Inferring the ionisation exponent from the breakdown loss of a nearly balanced drift region

Model and data

A silicon drift region of length L = 40 µm consists of alternating donor-doped and acceptor-doped stripes between heavily doped contacts. We take it to be fully depleted and replace the field by its average across the stripes. This field E depends on one coordinate x, measured along the field from the middle of the region. The averaged net doping dN, donors minus acceptors, is uniform, and V is the potential drop over the length L. The elementary charge is q, and the permittivity is ε = 11.7 ε₀ (compiled value, Ioffe Institute). Electrons and holes share one effective ionisation coefficient α = AEⁿ with n > 1, so breakdown occurs when the integral of α over the length equals 1.

Five devices have the nominal net dopings jh, with j = −2, …, 2 and a step h = 8.0 × 10¹³ cm⁻³. A common, unknown process offset puts the true balance at the nominal doping D₀ = j₀h, so that dN = (j − j₀)h. The breakdown voltages Uⱼ, made up for this exercise and rounded to whole volts, are:

j = −2:  742 V
j = −1:  782 V
j = 0:  799 V
j = 1:  793 V
j = 2:  765 V

Each reading has an independent error of standard deviation σ = 1 V. The problem is to find the breakdown voltage V₀ of the balanced region, the offset D₀ and the exponent n, with their uncertainties.

Breakdown voltage at small imbalance

Gauss's law gives E = V/L + q dN x/ε. At balance the field is uniform, and its breakdown value E₀ obeys AE₀ⁿL = 1, with V₀ = E₀L. Introduce

v = V/V₀,  ξ = x/L,  δ = q dN L/(εE₀).

With ξ running from −1/2 to 1/2, the breakdown condition becomes

∫ (v + δξ)ⁿ dξ = [(v + δ/2)ⁿ⁺¹ − (v − δ/2)ⁿ⁺¹]/[(n + 1)δ] = 1.  (1)

Full depletion requires that the field keep its sign, v ≥ |δ|/2. Setting v = |δ|/2 in (1) gives the limit |δ| = (n + 1)^(1/n).

Reversing δ mirrors the field profile and leaves the integral unchanged, so v is even in δ. The means of ξ² and ξ⁴ are 1/12 and 1/80, and the binomial expansion of (1) reads

vⁿ + n(n − 1)vⁿ⁻²δ²/24 + n(n − 1)(n − 2)(n − 3)vⁿ⁻⁴δ⁴/1920 + … = 1.

Insert v = 1 − k₂δ² + k₄δ⁴. The terms in δ² fix k₂, and those in δ⁴ give k₄ = (n − 3)k₂²/2 − (n − 1)(n − 2)(n − 3)/1920. Hence

V/V₀ = 1 − k₂δ² + k₄δ⁴ + O(δ⁶),  (2)

k₂ = (n − 1)/24,  k₄ = (n − 3)(2n + 1)k₂/240.

To leading order the loss is quadratic in the imbalance:

V/V₀ = 1 − [(n − 1)/24] [q dN L/(εE₀)]².  (3)

Inversion of the quadratic law

Define the known voltage W = qhL²/ε = 198.0 V, so that δ = W(j − j₀)/V₀. Equation (3) is then the parabola

V = V₀ − c(j − j₀)²,  c = (n − 1)W²/(24V₀).

Write it as m + bj − c(j² − 2). On the five points the functions 1, j and j² − 2 are orthogonal, with squared norms 5, 10 and 14. Least squares therefore gives

m = ΣUⱼ/5,  b = ΣjUⱼ/10,  c = −Σ(j² − 2)Uⱼ/14,  (4)

or m = 776.2 V, b = 5.70 V and c = 11.36 V. Comparing the two forms of the parabola yields

j₀ = b/(2c),  V₀ = m + (2 + j₀²)c,  n = 1 + 24V₀c/W².  (5)

The first estimates are j₀ = 0.251, V₀ = 799.6 V and n = 6.56. The sum of squared residuals divided by σ² is χ² = 0.11, for two degrees of freedom.

Propagation of errors

By orthogonality, the errors Δm, Δb and Δc are uncorrelated, with variances σ²/5, σ²/10 and σ²/14. To first order, (5) gives

Δj₀ = (Δb − 2j₀Δc)/(2c),
ΔV₀ = Δm + j₀Δb + (2 − j₀²)Δc,
Δn/(n − 1) = Δc/c + ΔV₀/V₀.

Substituting ΔV₀ in the last line and adding the variances of the independent terms, we obtain

σ(j₀)² = σ²(1/10 + 2j₀²/7)/(4c²),
σ(V₀)² = σ²[1/5 + j₀²/10 + (2 − j₀²)²/14],
σ(n)² = (n − 1)²σ²{(1/5 + j₀²/10)/V₀² + [1/c + (2 − j₀²)/V₀]²/14}.

The values are σ(j₀) = 0.015, σ(V₀) = 0.69 V and σ(n) = 0.135. The term in 1/c alone gives σ(n) ≈ 24V₀σ/(√14 W²) = 0.131. The error of the exponent is thus dominated by that of the curvature, and this contribution falls as 1/h² when the doping step is widened.

Errors in the values adopted for L, h and ε enter (5) through W. At fixed readings,

Δn/(n − 1) = −4ΔL/L − 2Δh/h + 2Δε/ε.

A length overestimated by 1 % lowers n by 0.22, which exceeds σ(n). It leaves the fitted parabola and its residuals unchanged.

Bias from the quartic term

The parabola omits the term k₄V₀s⁴(j − j₀)⁴ of (2), where s = W/V₀. Since Σ(j² − 2)(j − j₀)⁴/14 = 31/7 + 6j₀², equation (4) converts this term into a relative error of the curvature,

Δc/c = −(n − 3)(2n + 1)s²(31/7 + 6j₀²)/240.  (6)

With the first estimates, c is too low by 6.2 %. Through the term Δc/c this makes n too low by about 0.34, more than twice σ(n). The small χ² does not reveal the bias, because the part of the quartic term that causes it is proportional to the fitted function j² − 2 and leaves no residual. By (6) the bias grows as h², so a wider step trades random error for systematic error.

To remove this bias we fit (2) through order δ⁴. Let p = (V₀, j₀, n), and let J be the 5 × 3 matrix whose row for each device contains

∂V/∂V₀ = 1 + k₂δ² − 3k₄δ⁴,
∂V/∂j₀ = W(2k₂δ − 4k₄δ³),
∂V/∂n = V₀(−δ²/24 + k₄′δ⁴),

where k₄′ = dk₄/dn = (6n² − 14n + 2)/(24 × 240). If r is the column of readings minus model voltages, minimising |r − JΔp|² gives the correction

Δp = Gr,  G = (JᵀJ)⁻¹Jᵀ.  (7)

The same linear map carries errors of the readings into p, so the covariance matrix is σ²GGᵀ = σ²(JᵀJ)⁻¹. Three applications of (7), starting from the parabola, give

V₀ = 800.1 ± 0.7 V,
E₀ = V₀/L = 200.0 ± 0.2 kV/cm,
D₀ = 2.08 × 10¹³ cm⁻³, with standard deviation 1.2 × 10¹² cm⁻³,
n = 7.00 ± 0.18,

with χ² = 1.3. These uncertainties treat L, h and ε as known. That of n is larger than for the parabola, since the term in k₄′ reduces the sensitivity |∂V/∂n|.

The largest |δ| among the devices is 0.56, below the depletion limit of 1.35. At the fitted parameters the roots of (1) differ from the truncated series by at most 0.43 V. Subtracting these differences from the readings and applying G changes n by -0.05, less than half its standard deviation.

The series through δ⁴ follows the root of (1) closely across the five readings and rises above it towards the depletion limit, whereas the quadratic law falls below it already at the outer readings. The figure shows the breakdown voltage against δ, with all three curves drawn for the final values V₀ = 800.1 V and n = 7.00, and the readings placed using j₀ = 0.26.

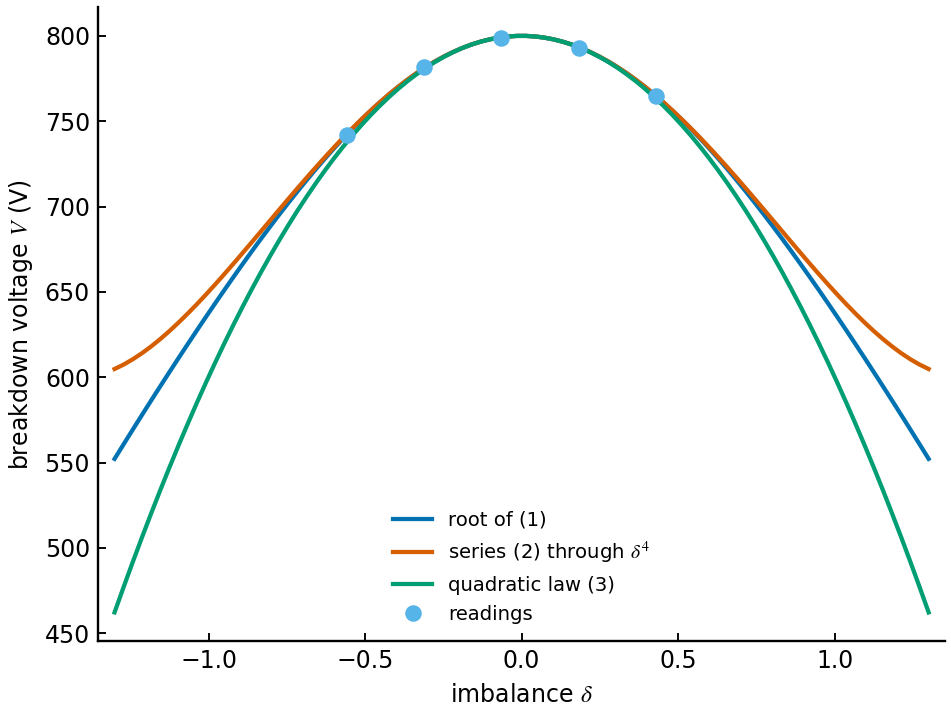

Consequences

The fit fixes A = 1/(LE₀ⁿ), so the ionisation law is α = (E/E₀)ⁿ/L, with α(E₀) = 250 cm⁻¹. At a fixed field its error is

Δ ln α = ln(E/E₀) Δn − n ΔV₀/V₀.

With the covariance of n and V₀ included, the standard deviation of ln α is 0.0063 at E₀ and 0.13 at E₀/2. The readings thus determine α more than ten times as precisely at the balanced breakdown field as at half that field.

By (3), a fractional voltage loss of at most f requires

|dN| ≤ (εE₀/(qL)) √(24f/(n − 1)).

For f = 1 % the tolerance is 6.5 × 10¹³ cm⁻³.

The readings were made from (1) with the assumed model parameters n = 7, E₀ = 200 kV/cm and D₀ = 2.0 × 10¹³ cm⁻³, each voltage being displaced by less than σ. The fit through order δ⁴ recovers all three within one standard deviation, whereas the parabola misses the exponent by more than three of its own standard deviations.